## Appendix: The principal-layer surface Green's function

### A.1 Premises

We use the tight-binding muffin-tin orbital method in the atomic-sphere approximation, for independent electrons with collinear spins and no spin–orbit coupling. Each spin is treated separately. In the screened representation $\alpha$, the auxiliary Green's function at complex energy $z$ is

$$g(z)=K(z)^{-1},\qquad K(z)=P^\alpha(z)-S^\alpha . \tag{1}$$

The superscript $\alpha$ is dropped from here on. Three premises are made.

1. The potential function $P$ is diagonal in site and angular momentum. Its entries are $P(z)=(z-C)/[\Delta+(\gamma-\alpha)(z-C)]$, with real band centre $C$, width parameter $\Delta>0$ and real distortion parameter $\gamma$. The number of distinct entries is finite.
2. The structure-constant matrix $S$ is Hermitian, bounded, independent of energy and of finite range.
3. All atomic planes share one two-dimensional lattice, with finitely many orbitals per cell.

By premise 3, a Bloch transformation within the planes splits Eq. (1) into independent problems, one for each $\mathbf k_\parallel$. By premise 2, consecutive planes can be grouped into *principal layers* $p$, thick enough that $S_{pq}(\mathbf k_\parallel)=0$ for $|p-q|>1$. In a crystal of identical layers, $P$ is the same in every layer and the nonzero blocks of $S$ are

$$S_{pp}=S_{00},\qquad S_{p,p+1}=S_{01},\qquad S_{p+1,p}=S_{10}=S_{01}^\dagger . \tag{2}$$

The index $p$ increases to the right. A semi-infinite crystal is defined by deleting the layers on one side of a cut and leaving the remaining blocks unchanged. We take $\operatorname{Im}z>0$; real energies mean the retarded limit $z\to E+i0$, where it exists.

### A.2 Existence of the inverses and partitioning

Premise 1 gives

$$\operatorname{Im}P(z)=\frac{\Delta\,\operatorname{Im}z}{|\Delta+(\gamma-\alpha)(z-C)|^2}>0 .$$

Let $\eta>0$ be the smallest of these entries. Since $S$ is Hermitian, $\operatorname{Im}(v^\dagger Kv)\ge\eta\|v\|^2$ for every square-summable vector $v$. The Cauchy–Schwarz inequality then gives $\|Kv\|\ge\eta\|v\|$, and likewise for $K^\dagger$. Hence $K$ is invertible, with $\|g\|\le1/\eta$. The same argument applies to $K$ restricted to any set of layers. Moreover, $g-g^\dagger=g(K^\dagger-K)g^\dagger$, so that

$$\frac{g-g^\dagger}{2i}=-g\,(\operatorname{Im}P)\,g^\dagger \tag{3}$$

is negative definite.

Divide the layers into two sets $A$ and $B$. The first block column of $Kg=1$ reads

$$K_{AA}g_{AA}+K_{AB}g_{BA}=1,\qquad K_{BA}g_{AA}+K_{BB}g_{BA}=0 .$$

Solving the second equation for $g_{BA}$ and inserting it in the first gives

$$g_{BA}=-K_{BB}^{-1}K_{BA}\,g_{AA},\qquad g_{AA}=\left[K_{AA}-K_{AB}K_{BB}^{-1}K_{BA}\right]^{-1}. \tag{4}$$

### A.3 The semi-infinite crystal

Let the crystal occupy $p\ge0$, and define the surface Green's function as its outermost block, $g_s=g_{00}$. Choose $A$ as layer 0 and $B$ as the layers $p\ge1$. Then $K_{AA}=P-S_{00}$. The couplings $K_{AB}$ and $K_{BA}$ each have a single nonzero block, $-S_{01}$ and $-S_{10}$, which connects layers 0 and 1. Their two minus signs cancel:

$$K_{AB}K_{BB}^{-1}K_{BA}=S_{01}\,[K_{BB}^{-1}]_{11}\,S_{10}.$$

After the relabelling $p\to p-1$, the matrix $K_{BB}$ is identical to $K$. Therefore $[K_{BB}^{-1}]_{11}=g_s$, and Eq. (4) becomes

$$\boxed{\,g_s=\left[P-S_{00}-S_{01}\,g_s\,S_{10}\right]^{-1}.} \tag{5}$$

With the same relabelling, the first of Eqs. (4) gives $g_{p0}=g_{p-1,0}S_{10}g_s$. By induction,

$$g_{p0}=g_s\,(S_{10}\,g_s)^p . \tag{6}$$

Equation (5) is nonlinear, so the solution that equals $g_{00}$ has to be identified. Let $S^{(n)}$ be $S$ with all blocks outside the first $n$ layers set to zero, and let $g^{(n)}=(P-S^{(n)})^{-1}$. Equation (4), applied to this slab, yields for its outermost block

$$g_s^{(n+1)}=\left[P-S_{00}-S_{01}\,g_s^{(n)}S_{10}\right]^{-1},\qquad g_s^{(0)}=0 . \tag{7}$$

For any square-summable $v$,

$$(g^{(n)}-g)\,v=g^{(n)}\,(S^{(n)}-S)\,g\,v .$$

The vector $(S^{(n)}-S)gv$ tends to zero because it involves the tail of the square-summable vector $gv$, while $\|g^{(n)}\|\le1/\eta$. Thus the iteration (7) converges to the required solution for every $\operatorname{Im}z>0$.

### A.4 Embedding from both sides

Write $g_R=g_s$ for the crystal that extends to the right. For a crystal that extends to the left, the step from the surface into the bulk lowers $p$, which interchanges $S_{01}$ and $S_{10}$:

$$g_L=\left[P-S_{00}-S_{10}\,g_L\,S_{01}\right]^{-1}. \tag{8}$$

Now let $A$ be a central region $1\le p\le N$ with arbitrary layers. Let $B$ consist of two semi-infinite leads, $p\le0$ and $p\ge N+1$, each joined to $A$ by its own bulk coupling. The leads are not coupled to each other, so $K_{BB}^{-1}$ is block diagonal and their contributions to Eq. (4) add. The result is $g_{AA}=M^{-1}$, with

$$M_{pq}=K_{pq}-\delta_{p1}\delta_{q1}\,\Sigma_L-\delta_{pN}\delta_{qN}\,\Sigma_R , \tag{9}$$

$$\Sigma_L=S_{10}\,g_L\,S_{01},\qquad \Sigma_R=S_{01}\,g_R\,S_{10}. \tag{10}$$

Each embedding term is built from the blocks of its own lead. For $N=1$ in a perfect crystal, both act on the same layer, and the bulk diagonal block is

$$g_b=\left[P-S_{00}-S_{10}\,g_L\,S_{01}-S_{01}\,g_R\,S_{10}\right]^{-1}. \tag{11}$$

### A.5 One orbital per layer

The blocks are now numbers. A phase of $S_{01}\neq0$ is removed by rephasing the layer orbitals, so we take $S_{01}=S_{10}=t>0$. Put $x=P-S_{00}$. Equations (5) and (8) both reduce to $t^2g_s^2-xg_s+1=0$. In terms of $\lambda=tg_s$, which by Eq. (6) is the amplitude factor per layer, this reads

$$\lambda+\lambda^{-1}=x/t . \tag{12}$$

The two roots are reciprocals. The imaginary part of Eq. (12) is

$$(1-|\lambda|^{-2})\operatorname{Im}\lambda=\operatorname{Im}x/t>0 .$$

Equation (3) requires $\operatorname{Im}\lambda<0$, and hence $|\lambda|<1$. This root is

$$\boxed{\,g_s=\frac{x-\sqrt{x^2-4t^2}}{2t^2},}\qquad \sqrt{x^2-4t^2}\equiv\sqrt{x-2t}\,\sqrt{x+2t}, \tag{13}$$

with principal values for the two roots on the right. Indeed, this expression is analytic in the upper half-plane and vanishes as $1/x$ at infinity. By Eq. (12), $|\lambda|=1$ requires real $x$, so $|\lambda|<1$ throughout the half-plane by continuity.

On the real axis, Eq. (13) becomes

$$g_s=\begin{cases}\dfrac{x-i\sqrt{4t^2-x^2}}{2t^2}=\dfrac{e^{-i\theta}}{t}, & x=2t\cos\theta,\quad 0<\theta<\pi,\\[2ex] \dfrac{x-\operatorname{sgn}(x)\sqrt{x^2-4t^2}}{2t^2}, & |x|>2t .\end{cases} \tag{14}$$

Each lead supplies the embedding term $\Sigma=t^2g_s=t\lambda$. Its width $\Gamma\equiv-2\operatorname{Im}\Sigma$ equals $2t\sin\theta$ inside the band $|x|<2t$ and zero outside. Equation (11) gives

$$g_b=\frac{1}{x-2t^2g_s}=\frac{1}{\sqrt{x^2-4t^2}}=\frac1\pi\int_0^\pi\frac{dk}{x-2t\cos k},$$

which is the average of the bulk Bloch propagator over the perpendicular phase $k$.

### A.6 Transmission through a barrier

Assume one orbital per layer, common values of $S_{00}$ and $t$ throughout the junction, and $\gamma=\alpha$. Then $x_p=(E-C_p)/\Delta_p-S_{00}$, and $Ka=0$ reads

$$x_pa_p=t\,(a_{p-1}+a_{p+1}). \tag{15}$$

This is the Schrödinger equation of $H=C+\Delta^{1/2}S\Delta^{1/2}$ for the amplitudes $a_p/\sqrt{\Delta_p}$. Its probability current is $J/\hbar$, with $J=-2t\operatorname{Im}(a_p^*a_{p+1})$. Multiplying Eq. (15) by $a_p^*$ and taking the imaginary part shows that $J$ is independent of $p$. The wave $\lambda^p=e^{-ip\theta}$ carries $J=\Gamma>0$ and so moves to the right.

Let $E$ lie inside the band of the left lead. A scattering state incident from the left has

$$a_p=\lambda_L^{\,p}+r\lambda_L^{-p}\quad(p\le1),\qquad a_p=a_N\lambda_R^{\,p-N}\quad(p\ge N).$$

Eliminating the reflection amplitude $r$ between $a_0$ and $a_1$ gives $a_0=\lambda_La_1+1-\lambda_L^2$. Since $t(\lambda_L^{-1}-\lambda_L)=i\Gamma_L$,

$$ta_0=\Sigma_La_1+i\lambda_L\Gamma_L,\qquad ta_{N+1}=\Sigma_Ra_N .$$

In the central region, Eq. (15) therefore becomes $(Ma)_p=i\lambda_L\Gamma_L\delta_{p1}$, so that $a_N=i\lambda_L\Gamma_L\,g_{N1}$. The transmitted current is $\Gamma_R|a_N|^2$ and the incident current is $\Gamma_L$. Their ratio is

$$T=\Gamma_L\Gamma_R\,|g_{N1}|^2 . \tag{16}$$

Take a uniform barrier with $E$ below its band, $x_B=-2t\cosh\kappa$ with $\kappa>0$. The determinant of $n$ isolated barrier layers obeys $D_n=x_BD_{n-1}-t^2D_{n-2}$, with $D_0=1$ and $D_{-1}=0$. The solution is

$$D_n=(-t)^n\,\frac{\sinh(n+1)\kappa}{\sinh\kappa}.$$

Expanding in the two corner entries of Eq. (9) gives

$$\det M=D_N-(\Sigma_L+\Sigma_R)D_{N-1}+\Sigma_L\Sigma_RD_{N-2},$$

and Cramer's rule gives $g_{N1}=t^{N-1}/\det M$. With $E$ inside the bands of both leads, Eq. (16) becomes

$$T=\frac{4\sin\theta_L\sin\theta_R\,\sinh^2\kappa}{\left|\sinh(N+1)\kappa+(\lambda_L+\lambda_R)\sinh N\kappa+\lambda_L\lambda_R\sinh(N-1)\kappa\right|^2}. \tag{17}$$

The expression between the bars equals

$$\tfrac12e^{(N+1)\kappa}(1+\lambda_Le^{-\kappa})(1+\lambda_Re^{-\kappa})-\tfrac12e^{-(N+1)\kappa}(1+\lambda_Le^{\kappa})(1+\lambda_Re^{\kappa}).$$

Because $|1+\lambda e^{\pm\kappa}|^2=2e^{\pm\kappa}(\cosh\kappa+\cos\theta)$, the modulus of the second term is $e^{-2N\kappa}$ times that of the first. Keeping the first term gives the thick-barrier form

$$T_\infty=w_Lw_R\,e^{-2N\kappa},\qquad w=\frac{2\sin\theta\,\sinh\kappa}{\cosh\kappa+\cos\theta}, \tag{18}$$

and the triangle inequality bounds its error:

$$(1+e^{-2N\kappa})^{-2}\le T/T_\infty\le(1-e^{-2N\kappa})^{-2}. \tag{19}$$

### A.7 Illustration: a model Fe/MgO/Fe junction at $\mathbf k_\parallel=0$

Represent the junction by the chain of Section A.6, with one orbital per layer and spin, at the Fermi energy $E=E_F=0$. The following are assumed model parameters, so the results are the model's:

- structure constants $S_{00}=0$ and $t$ = 0.5;
- for the Fe leads, $\Delta$ = 4 eV, with band centres $C_\uparrow$ = 2 eV (majority spin) and $C_\downarrow$ = 4.5 eV (minority spin);
- for the MgO barrier, $\Delta_B$ = 6 eV, with $E_F$ at mid-gap.

The compiled band gap of MgO is 7.83 eV (Miglio 2020). The bottom of the barrier band, $C_B-2t\Delta_B$, then lies at $U$ = 3.915 eV. From $\cosh\kappa=1+U/(2t\Delta_B)$ we obtain $\kappa$ = 1.088 per layer.

For the majority spin, $x$ = −0.500 lies inside the band. Equation (14) gives $\operatorname{Re}g_s$ = −1 and $\operatorname{Im}g_s$ = −1.73, so that $\Gamma$ = 0.866 and $w$ = 1.977. For the minority spin, $x$ = −1.125 lies below the band, so $g_s$ = −1.22 is real and $\Gamma=0$.

The plot below shows the real and imaginary parts of $g_s$ from Eq. (14) against $x$ for $t$ = 0.5, with the values of $x$ for the two spins at $E_F$ marked. Inside the band $|x|<2t$, where the majority spin lies, the real part is linear and the imaginary part is a negative semi-ellipse. Outside the band, where the minority spin lies, $g_s$ is real and falls off as $1/x$ far from the edges.

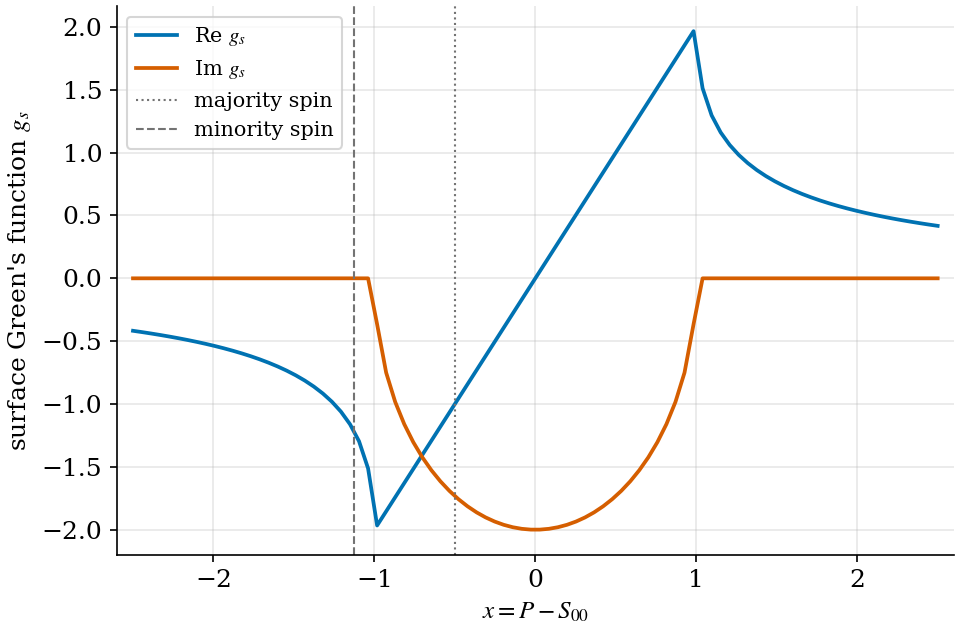

With parallel magnetisations, the majority spin propagates in both leads and the minority spin has no incident wave. Equations (17) and (18) give the majority transmission:

| Barrier layers $N$ | $T$ | $T_\infty$ | $T/T_\infty$ |
|---|---|---|---|
| 1 | 0.361 | 0.444 | 0.8133 |
| 2 | 0.0492 | 0.0504 | 0.9758 |
| 4 | 6.49 × 10⁻⁴ | 6.49 × 10⁻⁴ | 0.9997 |
| 8 | 1.08 × 10⁻⁷ | 1.08 × 10⁻⁷ | 1.0000 |

The ratios obey Eq. (19), and each added layer divides $T_\infty$ by $e^{2\kappa}$ = 8.81.

With antiparallel magnetisations, $C_\uparrow$ and $C_\downarrow$ are interchanged in the right lead. The spin that propagates on the left then meets a real surface Green's function on the right, and the other spin has no incident wave. By Eq. (16) with $\Gamma_R=0$, the antiparallel transmission of this model at $\mathbf k_\parallel=0$ vanishes for every $N$.